# Pinhole fraction of an electroless cobalt-alloy film grown from random catalyst sites

## Result

Let point-like catalytic sites be scattered on a flat barrier as a Poisson process of areal density $N$. Let each site carry a hemisphere of deposit of radius $R$, and let the film be the union of these hemispheres. The expected fraction of the barrier left bare is

$$
f=e^{-u},\qquad u=\pi N R^2 ,
$$

so a bare fraction $f$ is reached at the radius

$$
R_f=\sqrt{\frac{\ln(1/f)}{\pi N}} .
$$

## Problem

A cobalt alloy is deposited electrolessly on a flat, sparsely activated barrier. The film follows the model above, with these data:

- density of catalytic sites: $N$ = 10¹¹ cm$^{-2}$
- target bare fraction: $f$ = 0.0001
- assumed radial growth speed, the same for all hemispheres and constant in time: $v$ = 0.3 nm/s

In parts 1, 2, 3 and 5 all working sites start at time zero, so that $R=vt$. In parts 1, 2, 4 and 5 all sites work.

1. Find the radius and the deposition time at which the target is reached.
2. Find the equivalent thickness at that moment, meaning the deposit volume divided by the barrier area. Find also the bare fraction that would be inferred if this thickness were mistaken for $R$.
3. Suppose that each site is dead with an assumed probability $p$ = 0.2, independently of the others. Find the bare fraction at the radius of part 1, and the radius that restores the target.
4. Suppose instead that each site starts after its own delay, drawn independently and uniformly between zero and an assumed longest delay $T$ = 60 s. Find the time at which the target is reached.
5. A pinhole is a connected bare region enclosed by deposit. Bound the expected number of pinholes per area at the radius of part 1. Then find a radius that guarantees an expected number of at most $n_h$ = 1 mm$^{-2}$.

## Answers

1. $R_f$ = 54.1 nm, reached after 180 s.
2. The equivalent thickness is 51.0 nm. Mistaken for $R$, it would suggest a bare fraction of 2.82 × 10⁻⁴.
3. The bare fraction is 6.31 × 10⁻⁴. The target is restored at 60.5 nm.
4. The target is reached after 210 s.
5. At $R_f$ there are at most 1.23 × 10⁶ pinholes per mm$^2$ on average. A radius of 87.8 nm guarantees the required limit.

These values belong to the model with the stated data. The composition of the alloy enters through the assumed speed $v$.

## Solution

### 1. Bare fraction, radius and time

Choose a point $P$ on the barrier. A hemisphere of radius $R$ covers $P$ when its site lies within the distance $R$ of $P$. Hence $P$ is bare when a disc of area $\pi R^2$ around it contains no site.

To find the probability of an empty disc, place $n=NA$ sites independently and uniformly on a large area $A$ that contains the disc. One site misses the disc with probability $1-\pi R^2/A=1-u/n$. All of them miss it with probability $(1-u/n)^n$. Letting $A$ grow at fixed $N$ gives the Poisson process, and

$$
P(\text{bare})=\lim_{n\to\infty}\left(1-\frac{u}{n}\right)^n=e^{-u}.
$$

The expected bare area is the integral of this probability over the barrier. Since the probability is the same at every point, the expected bare fraction is also $e^{-u}$. Taking the logarithm of $f=e^{-\pi NR^2}$ and solving for $R$ gives $R_f$.

With the data:

- $\ln(1/f)$ = 9.21
- $\pi N$ = 3.14 × 10¹¹ cm$^{-2}$
- $R_f^2=\ln(1/f)/(\pi N)$ = 2.93 × 10⁻¹¹ cm$^2$
- $R_f$ = 5.41 × 10⁻⁶ cm = 54.1 nm
- $t_f=R_f/v$ = (54.1 nm)/(0.3 nm/s) = 180 s

The quantity $u$ is the mean number of sites within reach of a barrier point. The target therefore requires a mean of 9.21 sites within the distance $R_f$, because the chance of finding none must fall to $f$. At fixed $f$ the radius scales as $N^{-1/2}$, so four times as many sites halve both the radius and the time.

### 2. Equivalent thickness

Consider a point at height $z$ above $P$, with $0\le z\le R$. By Pythagoras, it lies inside a hemisphere when the site of that hemisphere is within the horizontal distance $\sqrt{R^2-z^2}$ of $P$. The void probability of part 1, applied to a disc of this smaller radius, gives

$$
P(\text{deposit at height }z)=1-e^{-\pi N(R^2-z^2)} .
$$

The deposit volume per barrier area is the integral of this probability over height. With $z=Rs$,

$$
\bar h=\int_0^R\left[1-e^{-\pi N(R^2-z^2)}\right]dz
=R\,[1-J(u)],\qquad
J(u)=\int_0^1 e^{-u(1-s^2)}\,ds .
$$

For small $u$, expansion to first order gives $\bar h=\tfrac23 uR=N\cdot\tfrac23\pi R^3$. This is the volume of separate hemispheres times their density.

The same thickness follows from the distance $r$ between $P$ and its nearest site. The probability that this distance exceeds $r$ is $e^{-\pi Nr^2}$, so its density is $2\pi Nr\,e^{-\pi Nr^2}$. The nearest site carries the hemisphere that is highest above $P$, with the height $\sqrt{R^2-r^2}$. Averaging gives

$$
\bar h=\int_0^R 2\pi N r\,\sqrt{R^2-r^2}\;e^{-\pi Nr^2}\,dr ,
$$

which becomes the first expression after integration by parts and the substitution $z=\sqrt{R^2-r^2}$.

At $R=R_f$ the integral is $J$ = 0.0580. Therefore

$\bar h$ = (54.1 nm) × (1 − 0.0580) = 51.0 nm.

Since $J>0$, the equivalent thickness is smaller than the hemisphere radius. Inserting $\bar h$ in place of $R$ in the exponential gives

$$
e^{-\pi N\bar h^2}=f^{(\bar h/R_f)^2},
$$

which is 2.82 × 10⁻⁴. The mistake overstates the bare fraction by the factor 2.82. A thickness derived from deposited mass must first be converted to $R$ through $\bar h=R[1-J(\pi NR^2)]$.

### 3. Dead sites

The number $k$ of sites in the disc around $P$ is Poisson distributed with mean $u$. The point stays bare when all $k$ sites are dead, which has probability $p^k$. Summing over $k$,

$$
f_p=\sum_{k=0}^{\infty}e^{-u}\frac{u^k}{k!}\,p^k=e^{-(1-p)u}=f^{\,1-p}.
$$

The dead sites thus act as a reduction of the density from $N$ to $(1-p)N$. At the unchanged radius $R_f$ the bare fraction is

$f_p$ = 6.31 × 10⁻⁴, which is 6.31 times the target.

To restore the target, $(1-p)N R^2$ must regain the value $NR_f^2$:

$$
R_p=\frac{R_f}{\sqrt{1-p}} .
$$

This gives $R_p$ = 60.5 nm and a time $R_p/v$ = 202 s. The loss of sites multiplies the required radius by 1.12, whereas at fixed radius it multiplies the bare fraction by $f^{-p}$. The second factor grows as the target is made stricter, and the first does not depend on the target.

### 4. Sites with random delays

A site with delay $\tau$ carries a hemisphere of radius $v(t-\tau)$ at time $t>\tau$. Some sites may be buried by neighbouring deposit before they start. They can be treated as if they started all the same, for the following reason.

Let a site at $\mathbf x$ with delay $\tau_x$ be buried, before it starts, by the hemisphere of a site at $\mathbf y$ with delay $\tau_y$. Then $|\mathbf x-\mathbf y|\le v(\tau_x-\tau_y)$. Any point $\mathbf z$ of the hemisphere that $\mathbf x$ would have grown satisfies $|\mathbf z-\mathbf x|\le v(t-\tau_x)$. By the triangle inequality,

$$
|\mathbf z-\mathbf y|\le v(t-\tau_x)+v(\tau_x-\tau_y)=v(t-\tau_y),
$$

so $\mathbf z$ already belongs to the hemisphere of $\mathbf y$. Counting the buried site leaves the film unchanged.

Now sort the sites by delay. Those with delays between $\tau$ and $\tau+d\tau$ form a Poisson process of density $N\,d\tau/T$, independent of the other classes. The point $P$ is bare when each class leaves its own disc empty. The probabilities multiply, so their exponents add. For $t\ge T$,

$$
f=\exp\left[-\frac{\pi Nv^2}{T}\int_0^T(t-\tau)^2\,d\tau\right]
=\exp\left\{-\pi Nv^2\left[\left(t-\frac T2\right)^2+\frac{T^2}{12}\right]\right\}.
$$

The target requires the square bracket in the last expression to equal $t_f^2=R_f^2/v^2$. Hence

$$
t=\frac T2+\sqrt{t_f^2-\frac{T^2}{12}} .
$$

The premise $t\ge T$ holds when $t_f\ge T/\sqrt3$. Here $T/\sqrt3$ = 34.6 s and $t_f$ = 180 s, so the condition is met. The time is

$t$ = 30 s + 180 s = 210 s.

The extra time compared with simultaneous starts is 29.2 s. It is smaller than the mean delay $T/2$, because the square root is smaller than $t_f$. The sites that start early have larger discs, and the area of a disc grows with the square of its age.

The expected bare fraction is plotted on a logarithmic scale against time from $t=T$ onwards, for simultaneous starts, for dead sites with $p$ = 0.2, and for random delays with $T$ = 60 s. The site density $N$ = 10¹¹ cm$^{-2}$ and the growth speed $v$ = 0.3 nm/s are the same for all three curves. They fall ever more steeply and cross the target at 180 s, 202 s and 210 s, respectively.

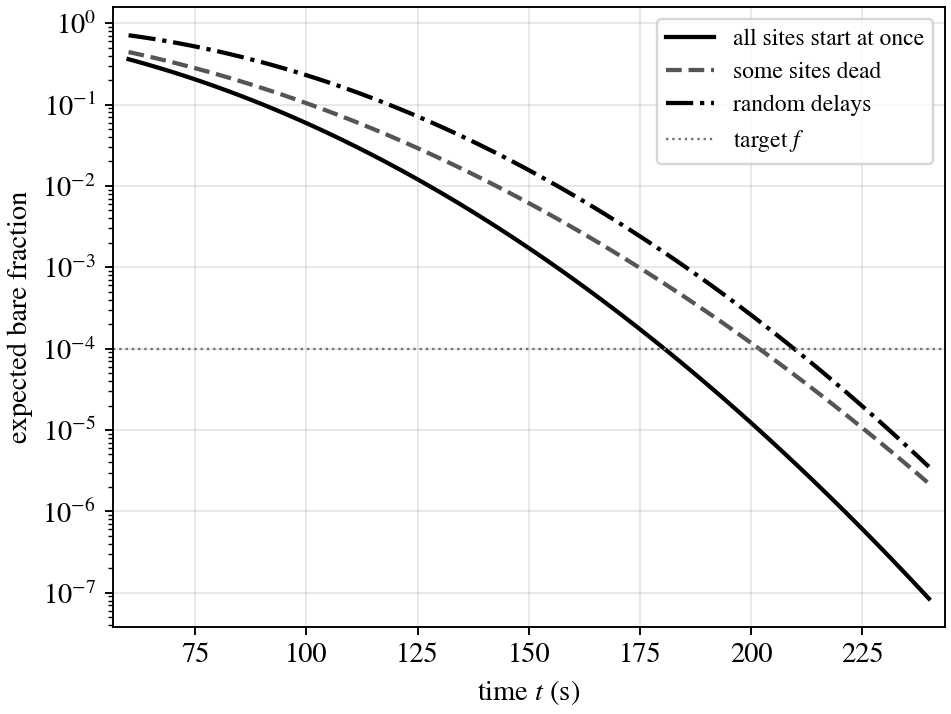

### 5. Number of pinholes

The bare fraction measures area and leaves the number of pinholes open. A bound on the number follows from the corners of the bare regions.

**Density of exposed corners.** On the barrier, each hemisphere has a circular edge of radius $R$. The edges of two sites cross at two points when the sites are less than $2R$ apart. By the Slivnyak–Mecke theorem, the other sites seen from a given site still form a Poisson process of density $N$. Their mean number within $2R$ is $4\pi NR^2=4u$, so one edge has $8u$ crossings on average. Each crossing is shared by two edges, which gives $N\cdot 8u/2=4Nu$ crossings per area.

A crossing is exposed when no third site lies within $R$ of it. By the same theorem, this has probability $e^{-u}$. The density of exposed crossings is therefore $4Nu\,e^{-u}$.

**Corners per pinhole.** Each exposed crossing is a corner of one bare region, since two crossing edges leave one of the four sectors around the crossing uncovered. Tangent edges and triple crossings have probability zero.

Follow the outer boundary of a pinhole with the bare region on the left. The direction of travel turns left by $2\pi$ in total. Along every arc the covering disc lies on the right, so the path turns right. The left turns must come from the corners, and each corner contributes less than $\pi$. Two corners cannot supply $2\pi$, so a pinhole has at least three.

**Bound.** The expected number of pinholes per area therefore satisfies

$$
n\le\frac43\,N u\,e^{-u}.
$$

At $R_f$, where $e^{-u}=f$, the right-hand side is

$\tfrac43$ × (10¹¹ cm$^{-2}$) × 9.21 × 0.0001 = 1.23 × 10⁸ cm$^{-2}$ = 1.23 × 10⁶ mm$^{-2}$.

This exceeds the limit $n_h$, so at $R_f$ the bound does not guarantee the required count. The guarantee is obtained by setting the right-hand side equal to $n_h$:

$$
u\,e^{-u}=\frac{3n_h}{4N}.
$$

The derivative of $u\,e^{-u}$ is $(1-u)e^{-u}$, so the bound falls with $u$ for $u>1$. The solution on this falling branch is $u_h$ = 24.2, and every larger radius keeps the guarantee. The radius is

$$
R_h=\sqrt{\frac{u_h}{\pi N}},
$$

which gives $R_h$ = 87.8 nm, reached after $R_h/v$ = 293 s. The expected bare fraction is then $e^{-u_h}$ = 3.10 × 10⁻¹¹.

Compared with part 1, the radius grows by the factor 1.62, while the bound on the number of pinholes falls by the factor 1.23 × 10⁶. The exponential dependence on $R^2$ produces this difference.